Appendix: Response of a Kerr cavity to changes in drive and nonlinearity

Question. A coherent state with mean photon number N = 4 is prepared in an aluminium cavity with a transmon-induced Kerr shift of 300 kHz per photon. The state is held until it becomes a superposition of two coherent states. What happens if (A) N is raised to 16, (B) the Kerr shift is lowered to 150 kHz, or (C) the Kerr shift changes sign? Each change is made alone, with the hold time kept fixed.

Model and conventions

The cavity is modelled as one lossless mode, and the transmon enters through the Kerr term alone. The Hamiltonian is ħωn + ħχn², with n = a†a. In the frame rotating at ω it becomes H = ħχn², and ω is kept fixed in all comparisons. The transition from n to n + 1 photons has angular frequency ω + χ(2n + 1), which changes by 2χ per photon. A Kerr shift K, quoted as an ordinary frequency, therefore means χ = πK. The starting shift is taken as positive. The initial state is |α⟩, with α real and positive and N = α².

The result

Since a f(n) = f(n + 1) a, the Heisenberg operator is

a(t) = exp(iχtn²) a exp(−iχtn²) = exp[−iχt(2n + 1)] a.

Averaging exp(−2iχtn) over the Poisson distribution of |α⟩ gives

⟨a⟩ = α exp(−iχt) exp[N(exp(−2iχt) − 1)],
|⟨a⟩| = α exp(−2N sin²χt).

Let the collapse time t_c be the first time at which |⟨a⟩| has fallen to α exp(−1/2). For N ≥ 1/4,

t_c = arcsin[1/(2α)]/χ,

which tends to 1/(2χα) for large α.

At t = 2πp/(qχ), with p and q positive integers, the phase factor exp(−2πipn²/q) has period q in n. Its finite Fourier series gives

|ψ⟩ = Σₖ cₖ |α exp(−2πik/q)⟩,
cₖ = (1/q) Σₘ exp[−2πi(pm² − km)/q],

where k and m run from 0 to q − 1. The weights cₖ are Gauss sums, and some of them may vanish. For p = 1 and q = 4, two remain and form the Yurke–Stoler state at t = π/(2χ):

|ψ⟩ = [exp(−iπ/4)|α⟩ + exp(iπ/4)|−α⟩]/√2.

For the starting values, t_c = 268 ns. The hold time is π/(2χ) = 1667 ns, and the mean field then has modulus α exp(−2N) = 6.71 × 10⁻⁴.

Prediction by reasoning

(A) More photons. The spread of photon numbers grows as √N, so the phases of ⟨a⟩ disperse sooner. Fourfold N doubles α, and the large-α law predicts half the collapse time. The hold time needed for two components contains no N, so the Yurke–Stoler state still forms on schedule. Its mean field has a prefactor α that doubles, but the exponent −2N becomes −8N. The net factor is 2 exp(−6N), a decrease for this N.

(B) Weaker Kerr shift. Time enters through χt alone, so halving χ doubles t_c. At the fixed hold time the state has reached half of its new two-component time. There sin²χt is 1/2 instead of 1, so the mean field rises by the factor exp(N). The weaker nonlinearity leaves more components: p = 1 and q = 8 give four nonzero weights,

|ψ⟩ = ½[exp(−iπ/4)|α⟩ + |−iα⟩ − exp(−iπ/4)|−α⟩ + |iα⟩].

(C) Opposite sign. The modulus of ⟨a⟩ is even in χ, so t_c and the size of the mean field do not change. At the hold time, even photon numbers carry the phase factor 1 for both signs of χ. Odd ones carry −i before the change and +i after it. The mean field thus turns from −iα exp(−2N) to +iα exp(−2N). The overlap of the two final states is the mean photon parity,

⟨(−1)ⁿ⟩ = exp(−2N).

Calculation

(A) The collapse time falls from 268 ns to 133 ns, a reduction by the factor 2.016. The factor exceeds 2 because arcsin(2s) > 2 arcsin(s) for 0 < s ≤ 1/2. The mean field at the hold time falls from 6.71 × 10⁻⁴ to 5.07 × 10⁻¹⁴.

(B) The collapse time rises to 536 ns. The mean field at the hold time rises from 6.71 × 10⁻⁴ to 0.0366, by the factor 54.6. To recover two components, the hold must be extended to 3333 ns.

(C) The collapse time stays at 268 ns and the modulus of the mean field at 6.71 × 10⁻⁴. The overlap of the old and new final states is 3.35 × 10⁻⁴, so a measurement that projects onto the old state finds it with probability 1.13 × 10⁻⁷. The sign of χ therefore changes the superposition while leaving the photon-number distribution and |⟨a⟩| as they were.

Compared with the starting case, the mean field collapses sooner when N is raised to 16 and later when the Kerr shift is lowered to 150 kHz, while a change of sign leaves the curve as it was. Plotted is |⟨a⟩|/α against time, with N = 4 and a Kerr shift of magnitude 300 kHz wherever they are not the quantity changed. Each curve crosses the level exp(−1/2) at its collapse time t_c.

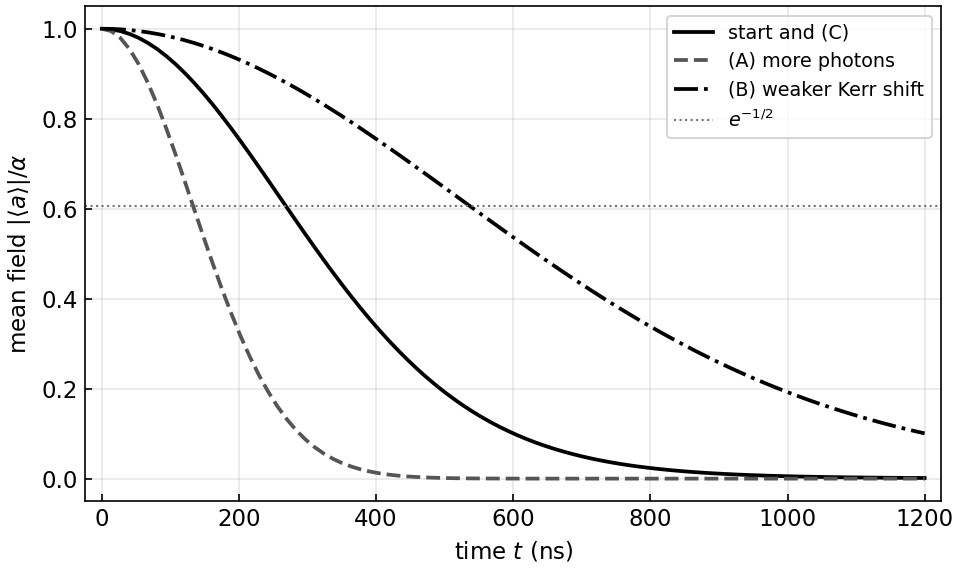

